# Where do the Landau exponents, the specific-heat jump and the factor 2 in the susceptibility come from?

I am working through the Landau theory of a continuous transition, with the free energy

$$F=F_0(T)+\tfrac12a(T-T_c)\eta^2+\tfrac14b\eta^4-h\eta,\qquad b>0 .$$

My notes list $\beta=1/2$, $\gamma=1$, $\delta=3$ and $\alpha=0$ without a derivation, and I am stuck on four points.

1. In a field the equilibrium condition is a cubic. Which root do I take?
2. Why does the specific heat jump, and why does a jump count as $\alpha=0$?
3. The coefficient of $\eta^2$ has the same magnitude at equal distances above and below $T_c$. Why is the susceptibility below half of the one above?
4. Why is an Arrott plot of $\eta^2$ against $h/\eta$ straight, and what do its intercepts mean?

Could someone derive all this from stated assumptions? I would also like to see numbers for an octahedral tilt in a perovskite oxide. LaAlO₃ is the compound I have in mind, but I have no data for it, so a model with round parameters will do.

---

## Answer

All four points follow from locating the minimum of $F$ and computing the curvature there. The position of the minimum gives $\beta$, $\delta$ and the Arrott lines, its depth gives the specific heat, and the curvature gives the susceptibility.

### 1. Premises and conventions

**Order parameter.** The state is described by one real, dimensionless, spatially uniform variable $\eta$. Its conjugate field $h$ contributes $-h\eta$ to the free energy. At $h=0$ the states $\eta$ and $-\eta$ are related by a symmetry and have the same free energy. The pressure is fixed, and energies, entropies and heat capacities are per mole.

**Form of the free energy.** At $h=0$ the free energy is a polynomial in $\eta$, from which the symmetry removes the odd powers. We take it to be of fourth degree, with a quadratic coefficient that passes linearly through zero at $T_c$:

$$F(\eta;T,h)=F_0(T)+\tfrac12r\eta^2+\tfrac14b\eta^4-h\eta,\qquad r=a(T-T_c). \tag{1}$$

Here $a$ and $b$ are positive constants. The sign of $a$ puts the ordered phase on the low-temperature side. The sign of $b$ makes $F$ grow without bound at large $|\eta|$, so that a minimum exists. The background $F_0$ is twice continuously differentiable, with entropy $S_0=-F_0'$ and heat capacity $C_0=-TF_0''$, and $C_0(T_c)>0$.

**Equilibrium.** The equilibrium value of $\eta$ is the one at which $F$ has its global minimum, and the thermodynamic free energy is the value of that minimum:

$$G(T,h)=\min_\eta F(\eta;T,h). \tag{2}$$

This is the mean-field premise: fluctuations about the minimum make no contribution to $G$.

The entropy, heat capacity and isothermal susceptibility are defined by

$$S=-\left(\frac{\partial G}{\partial T}\right)_h,\qquad C=T\left(\frac{\partial S}{\partial T}\right)_h,\qquad \chi=\left(\frac{\partial\eta}{\partial h}\right)_T .$$

With $t=(T-T_c)/T_c$, the statement $y\sim|t|^\lambda$ means that $\ln|y|/\ln|t|\to\lambda$ as $t\to0$. The critical exponents are defined by

$$\eta\sim(-t)^\beta,\qquad \chi\sim|t|^{-\gamma},\qquad C\sim|t|^{-\alpha}$$

in the limit $h\to0^+$, the first of them for $t<0$, and by $h\sim\eta^\delta$ as $h\to0^+$ at $T=T_c$.

### 2. The equation of state and the choice of root

At a minimum $\partial F/\partial\eta=0$, which is the equation of state

$$h=r\eta+b\eta^3. \tag{3}$$

Take $h>0$. Then $\eta=0$ is not a solution, and we may divide by $\eta$:

$$\frac h\eta=r+b\eta^2. \tag{4}$$

As $\eta$ runs from $0$ to $\infty$, the left side falls monotonically from $+\infty$ to zero, while the right side rises monotonically from $r$ to $+\infty$. The two sides therefore cross once, and there is a single positive root for either sign of $r$.

To see that this root is the global minimum, compare it with any trial value $y$. Use (4) to replace $r$ by $h/\eta-b\eta^2$ in (1):

$$F(y)-F(\eta)=\frac{h}{2\eta}(y^2-\eta^2)-h(y-\eta)-\frac b2\eta^2(y^2-\eta^2)+\frac b4(y^4-\eta^4).$$

The first two terms combine into one square and the last two into another:

$$F(y)-F(\eta)=\frac{h}{2\eta}(y-\eta)^2+\frac b4\left(y^2-\eta^2\right)^2. \tag{5}$$

Since $h/\eta>0$, the right side is positive for every $y\ne\eta$. The case $h<0$ follows by reversing the signs of $h$ and $\eta$ together, which leaves (1) unchanged.

This answers your first question: **take the root that has the same sign as $h$.** Any other real root of the cubic has a higher free energy.

### 3. The spontaneous order parameter and $\beta$

Set $h=0$. For $T\ge T_c$ we have $r\ge0$, both $\eta$-dependent terms in (1) are non-negative, and the minimum is at $\eta=0$.

For $T<T_c$ we have $r<0$. Completing the square in $\eta^2$ gives

$$F=F_0-\frac{r^2}{4b}+\frac b4\left(\eta^2+\frac rb\right)^2. \tag{6}$$

The last term is non-negative and vanishes at $\eta^2=-r/b$. There are thus two minima of equal depth, $\eta=\pm\eta_0$, with

$$\boxed{\eta_0^2=\frac{a(T_c-T)}{b}} \tag{7}$$

The point $\eta=0$ still solves (3), but the curvature there is $r<0$, so it is now a local maximum.

A vanishingly small field selects one of the two minima. For $h>0$, equation (4) gives $b\eta^2>-r$, so the positive root lies above $\eta_0$. Hence $h/\eta\to0$ as $h\to0^+$, and (4) then gives $\eta\to\eta_0$. Written in terms of $t$, the limit is

$$\eta_0=\left(\frac{aT_c}{b}\right)^{1/2}(-t)^{1/2}.$$

The order parameter goes continuously to zero at $T_c$, with $\beta=1/2$.

### 4. Entropy, the specific-heat jump and $\alpha$

The value of $F$ at the minimum is $F_0$ above $T_c$ and can be read from (6) below it:

$$G(T,0)=\begin{cases}F_0(T), & T\ge T_c,\\ F_0(T)-\dfrac{a^2(T_c-T)^2}{4b}, & T<T_c.\end{cases} \tag{8}$$

For the entropy, note that $G$ depends on $T$ both explicitly and through the equilibrium value of $\eta$. The second dependence enters multiplied by $\partial F/\partial\eta$, which vanishes at the minimum. What remains is the explicit derivative of (1):

$$S=S_0-\tfrac12a\eta^2. \tag{9}$$

This holds with or without a field. In zero field it gives $S=S_0$ above $T_c$ and, with (7),

$$S=S_0-\frac{a^2(T_c-T)}{2b}$$

below, which is also what direct differentiation of (8) yields. The entropy is continuous at $T_c$, so the latent heat is zero.

The slope of the entropy is discontinuous, because $\eta_0^2$ is linear in $T$ below the transition and zero above it. Multiplying that slope by $T$ gives

$$C=\begin{cases}C_0(T), & T>T_c,\\ C_0(T)+\dfrac{a^2T}{2b}, & T<T_c.\end{cases} \tag{10}$$

The background is continuous and cancels in the difference of the two one-sided limits:

$$\boxed{\Delta C=C(T_c^-)-C(T_c^+)=\frac{a^2T_c}{2b}} \tag{11}$$

The ordered side has the larger heat capacity. On heating it, one supplies the background heat and, in addition, the heat $T\,dS$ that goes with the decrease of $\eta_0^2$ in (9).

From either side $C$ tends to a finite positive value. Therefore $\ln C$ stays bounded while $\ln|t|\to-\infty$, their ratio tends to zero, and $\alpha=0$ on both sides.

That answers your second question. The exponent records the absence of a power-law divergence. A continuous $C$ or one proportional to $-\ln|t|$ would have $\alpha=0$ by the same definition, so the finite jump (11) is a separate and stronger statement.

### 5. The susceptibility, $\gamma$ and the factor two

Differentiate (3) with respect to $h$ at fixed $T$:

$$1=\left(r+3b\eta^2\right)\frac{\partial\eta}{\partial h}.$$

The bracket is the second derivative of (1), so the inverse susceptibility is the curvature of the free energy at its minimum:

$$\chi^{-1}=\frac{\partial^2F}{\partial\eta^2}=r+3b\eta^2=\frac h\eta+2b\eta^2. \tag{12}$$

The last form uses (4). It is positive on the equilibrium branch for $h\ne0$, so by the implicit function theorem $\eta$ is a smooth function of $T$ and $h$ there.

Now let $h\to0^+$. Above $T_c$ the minimum moves to $\eta=0$, and the curvature is $r$. Below $T_c$ it moves to $\eta_0$, where $b\eta_0^2=|r|$, and the curvature is

$$-|r|+3|r|=2|r| .$$

With the subscripts $+$ and $-$ for temperatures above and below $T_c$,

$$\boxed{\chi_+=\frac{1}{a(T-T_c)},\qquad \chi_-=\frac{1}{2a(T_c-T)}} \tag{13}$$

Both diverge as $|t|^{-1}$, so $\gamma=1$ on both sides. At equal distances $\Delta T$ from the transition,

$$\frac{\chi_+(T_c+\Delta T)}{\chi_-(T_c-\Delta T)}=2, \tag{14}$$

whatever the values of $a$, $b$ and $T_c$. Equivalently, a graph of $1/\chi$ against $T$ consists of two straight lines that meet at zero at $T_c$, with slope $-2a$ on the left and $+a$ on the right.

This is the answer to your third question. The coefficient $r$ is the curvature at $\eta=0$, but below $T_c$ the system sits at $\eta_0$. There the quadratic term contributes $-|r|$ to the curvature and the quartic term contributes $+3|r|$. The constant $b$ drops out because a larger $b$ reduces $\eta_0^2$ in the same proportion.

The number 2 is fixed by the power of the stabilising term. To see this, replace $b\eta^4/4$ by $b\eta^n/n$ with an even $n\ge4$. The ordered minimum then obeys $b\eta_0^{n-2}=|r|$, and its curvature is

$$-|r|+(n-1)b\eta_0^{n-2}=(n-2)|r| .$$

The curvature above $T_c$ is still $r$, so the ratio (14) becomes $n-2$, which is 2 for $n=4$.

The limit $h\to0^+$ is part of the definition of $\chi_-$. As $h$ passes through zero below $T_c$, the equilibrium value of $\eta$ jumps from $-\eta_0$ to $+\eta_0$. The quantity $\chi_-$ is the slope of $\eta(h)$ on either side of this jump, that is, the response within one well.

### 6. The critical isotherm and $\delta$

At $T=T_c$ the coefficient $r$ vanishes, and (3) reduces to

$$\boxed{h=b\eta^3} \tag{15}$$

Thus $\eta=(h/b)^{1/3}$ and $\delta=3$. By (12), the susceptibility on this isotherm is $\chi=1/(3b^{1/3}h^{2/3})$ for $h>0$. It diverges as $h\to0^+$, so there is no range of linear response at $T_c$.

We can now also find the heat capacity in a field. Differentiating (3) with respect to $T$ at fixed $h$ gives

$$0=a\eta+\left(r+3b\eta^2\right)\frac{\partial\eta}{\partial T},\qquad\text{so}\qquad \frac{\partial\eta}{\partial T}=-a\eta\chi .$$

Inserting this in the temperature derivative of (9) gives

$$C=C_0+a^2T\eta^2\chi. \tag{16}$$

For $h\to0^+$ below $T_c$, equations (7) and (13) give $\eta^2\chi=1/(2b)$, and we recover (10). The 2 in the denominator of $\Delta C$ is therefore the same 2 as in $\chi_-$.

For $h\ne0$, both $\eta$ and $\chi$ are smooth in $T$, so the jump is replaced by a continuous curve. At $T_c$ itself $\eta^2\chi=1/(3b)$, and the curves for all non-zero fields pass through the same point, $C-C_0=\tfrac23\Delta C$.

### 7. Arrott lines

Solve (4) for $\eta^2$:

$$\boxed{\eta^2=\frac1b\,\frac h\eta-\frac{a(T-T_c)}{b}} \tag{17}$$

At fixed $T$ this is a linear relation between $\eta^2$ and $h/\eta$. The plot is straight because the equation of state contains a first and a third power of $\eta$, which division by $\eta$ turns into a constant and a term linear in $\eta^2$.

Put $\eta^2$ on the vertical axis and $h/\eta$ on the horizontal axis. By section 2, the equilibrium states in a field lie in the quadrant where both are positive. All isotherms have the slope $1/b$ and are therefore parallel. They differ in where they end as $h\to0^+$:

- **Above $T_c$** the line ends on the horizontal axis at $h/\eta=a(T-T_c)$, which is $1/\chi_+$.
- **At $T_c$** the line ends at the origin, which identifies the critical isotherm.
- **Below $T_c$** the line ends on the vertical axis at $\eta^2=\eta_0^2$, the square of the spontaneous order parameter.

The slope thus gives $b$, the isotherm through the origin gives $T_c$, and the temperature dependence of either intercept gives $a$. These three constants fix $\Delta C$ through (11).

Below $T_c$ the ratio $h/\eta$ must be distinguished from $1/\chi$. By (12) they differ by $2b\eta^2$, so $h/\eta$ tends to zero with the field while $1/\chi$ tends to $2|r|$. If a line with $T<T_c$ is extrapolated to the horizontal axis, it meets it at $-|r|=-1/(2\chi_-)$.

### 8. Scaling, and how weak the field must be

For $T\ne T_c$ and $h>0$, introduce a scale for the order parameter and a scale for the field,

$$\eta_*=\left(\frac{|r|}{b}\right)^{1/2},\qquad h_*=|r|\,\eta_*=\frac{|r|^{3/2}}{b^{1/2}},$$

and put $m=\eta/\eta_*$ and $x=h/h_*$. Dividing (3) by $h_*$ removes all the parameters:

$$x=\pm m+m^3, \tag{18}$$

with the upper sign above $T_c$. All isotherms therefore collapse onto two curves, the positive roots $m_+(x)$ and $m_-(x)$. The field scale varies as $|t|^{3/2}$, and its exponent equals both $\beta\delta$ and $\beta+\gamma$. The exponents found above satisfy

$$\gamma=\beta(\delta-1),\qquad \alpha+2\beta+\gamma=2 .$$

The second relation has a counterpart for the amplitudes. Eliminating $a$ and $b$ between (7), (11) and (13) gives

$$\Delta C=\frac{T_c\,\eta_0^2}{4\chi_-\,(T_c-T)^2},$$

which ties the jump to the order parameter and the susceptibility at any one temperature below $T_c$.

Equation (18) also shows how a finite field changes the factor two. In scaled variables (12) reads $\chi^{-1}=|r|(3m^2\pm1)$. At equal distances from $T_c$ and in the same field, the ratio of the susceptibilities is therefore

$$\mathcal R(x)=\frac{3m_-^2-1}{3m_+^2+1}. \tag{19}$$

Above $T_c$, iteration of (18) gives $m_+=x-x^3+\dots$, so the denominator is $1+O(x^2)$. Below $T_c$, put $m_-=1+u$. Then $x=2u+3u^2+u^3$, whose inversion is $u=x/2-3x^2/8+\dots$, and the numerator is $2+3x+O(x^2)$. Hence

$$\mathcal R(x)=2+3x+O(x^2). \tag{20}$$

The factor-two rule requires $h\ll h_*$. Since $h_*$ vanishes at $T_c$, the limit $h\to0^+$ has to be taken before the limit $T\to T_c$. In the opposite order $x\to\infty$, both roots approach $x^{1/3}$, and (19) tends to 1.

### 9. What a sixth-order term changes

To find which results depend on stopping at fourth degree, add $c\eta^6/6$ to (1), with a constant $c>0$. The equation of state becomes

$$h=r\eta+b\eta^3+c\eta^5 .$$

Above $T_c$ the zero-field minimum is still at $\eta=0$, and $\chi_+$ is unchanged. Below $T_c$ the minimum obeys $b\eta_0^2+c\eta_0^4=|r|$. The positive root of this quadratic in $\eta_0^2$ is

$$\eta_0^2=\frac{|r|}{b}\,\frac{2}{1+\sqrt{1+4\varepsilon}},\qquad \varepsilon=\frac{c\,|r|}{b^2}.$$

The curvature there is $-|r|+3b\eta_0^2+5c\eta_0^4$. Eliminating $c\eta_0^4$ with the minimum condition turns it into $4|r|-2b\eta_0^2$, so that

$$\frac{\chi_+}{\chi_-}=4-\frac{4}{1+\sqrt{1+4\varepsilon}}=2+2\varepsilon+O(\varepsilon^2). \tag{21}$$

Because $\varepsilon$ is proportional to $T_c-T$, equations (7), (13) and (14) are recovered as $T\to T_c$, with the same $\beta$ and $\gamma$.

The entropy keeps the form (9), and the minimum condition gives $d\eta_0^2/dT=-a/(b+2c\eta_0^2)$. This tends to $-a/b$ at $T_c$, so the jump (11) and $\alpha=0$ are unchanged. The critical isotherm is $h=b\eta^3(1+c\eta^2/b)$, which still has $\delta=3$. The Arrott isotherms become $h/\eta=r+b\eta^2+c\eta^4$ and are curved.

The boxed formulas thus hold as written under the premises of section 1. With the sixth-order term they are the leading behaviour for $\varepsilon\ll1$ and $c\eta^2\ll b$.

### 10. Numerical illustration: an octahedral tilt

Consider a model perovskite oxide whose oxygen octahedra rotate about one fixed axis, with neighbouring octahedra turning through $+\eta$ and $-\eta$. The angle is in radians and counts as a pure number. A translation by one cell exchanges the two sets of octahedra and reverses $\eta$, which supplies the symmetry required in section 1. The conjugate field $h$ is a torque per mole of formula units, applied with the same alternating signs.

The assumed parameters are $T_c$ = 810 K, $a$ = 400 J/(mol K) and $b$ = 3 × 10⁷ J/mol. All the results below belong to this model and are not data for LaAlO₃. We compare the temperatures 790 K and 830 K, which lie $\Delta T$ = 20 K on either side of the transition and have $|r|$ = 8 kJ/mol.

**Tilt.** At 790 K, equation (7) gives $\eta_0$ = 0.0163 rad, or 0.936°. By (8) and (9), the free energy lies 0.533 J/mol below the background, and the entropy lies 0.0533 J/(mol K) below it.

**Heat capacity.** By (10), the excess $C-C_0$ is 2.11 J/(mol K) at 790 K. It rises linearly with temperature to $\Delta C$ = 2.16 J/(mol K) at $T_c$, where it drops to zero.

**Susceptibility.** Equation (13) gives $\chi_+$ = 1.25 × 10⁻⁴ mol/J at 830 K and $\chi_-$ = 6.25 × 10⁻⁵ mol/J at 790 K, in the ratio 2.

A lopsided V, twice as steep below $T_c$ as above, appears when $1/\chi$ for $h\to0^+$ is plotted against $T$ with these values of $a$, $b$ and $T_c$; its arms reach 16 and 8 kJ/mol at the two marked temperatures. The other curves follow from (3) and (12) at fixed torques of 1, 20 and 100 J/mol. A field rounds off the corner and keeps $\chi$ finite at $T_c$, and the stronger it is, the farther from $T_c$ the curve departs from the V.

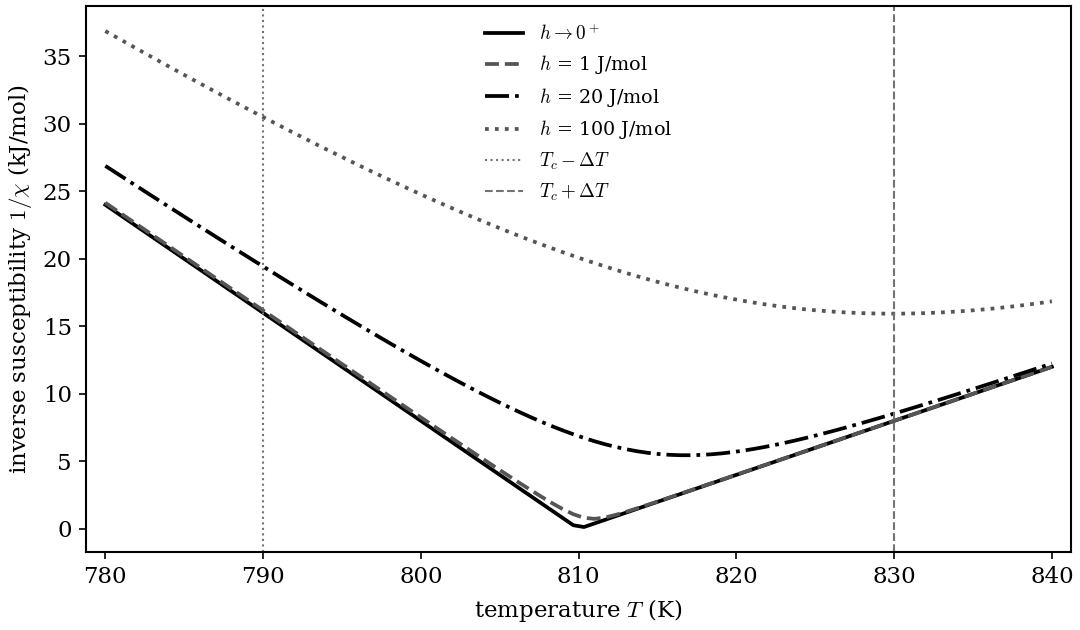

The field scale at these temperatures is $h_*$ = 131 J/mol. A probing torque of 1 J/mol corresponds to $x$ = 0.00765, for which (19) gives a ratio of 2.0225 and the first-order form (20) gives 2.0230. In zero field, an assumed sixth-order coefficient $c$ = 3 × 10⁹ J/mol would give $\varepsilon$ = 0.0267 and, by (21), a ratio of 2.05.

**Arrott lines.** Returning to the quartic model, we take the positive root of (3) for three torques at each of the three temperatures:

| $T$ (K) | $h$ (J/mol) | $\eta$ (rad) | $h/\eta$ (kJ/mol) | $\eta^2$ |
|---|---|---|---|---|
| 790 | 20 | 0.0175 | 1.15 | 3.05 × 10⁻⁴ |
| 790 | 100 | 0.0207 | 4.83 | 4.28 × 10⁻⁴ |
| 790 | 500 | 0.0290 | 17.2 | 8.41 × 10⁻⁴ |
| 810 | 20 | 0.00874 | 2.29 | 7.63 × 10⁻⁵ |
| 810 | 100 | 0.0149 | 6.69 | 2.23 × 10⁻⁴ |
| 810 | 500 | 0.0255 | 19.6 | 6.52 × 10⁻⁴ |
| 830 | 20 | 0.00245 | 8.18 | 5.98 × 10⁻⁶ |
| 830 | 100 | 0.00939 | 10.6 | 8.82 × 10⁻⁵ |
| 830 | 500 | 0.0221 | 22.6 | 4.88 × 10⁻⁴ |

At each temperature the three points lie on a line of slope 3.33 × 10⁻⁸ mol/J, which is $1/b$. The line for 790 K meets the vertical axis at 2.67 × 10⁻⁴, which is $\eta_0^2$. The line for 810 K passes through the origin. The line for 830 K meets the horizontal axis at 8 kJ/mol, which is $1/\chi_+$ and half of $1/\chi_-$ = 16 kJ/mol.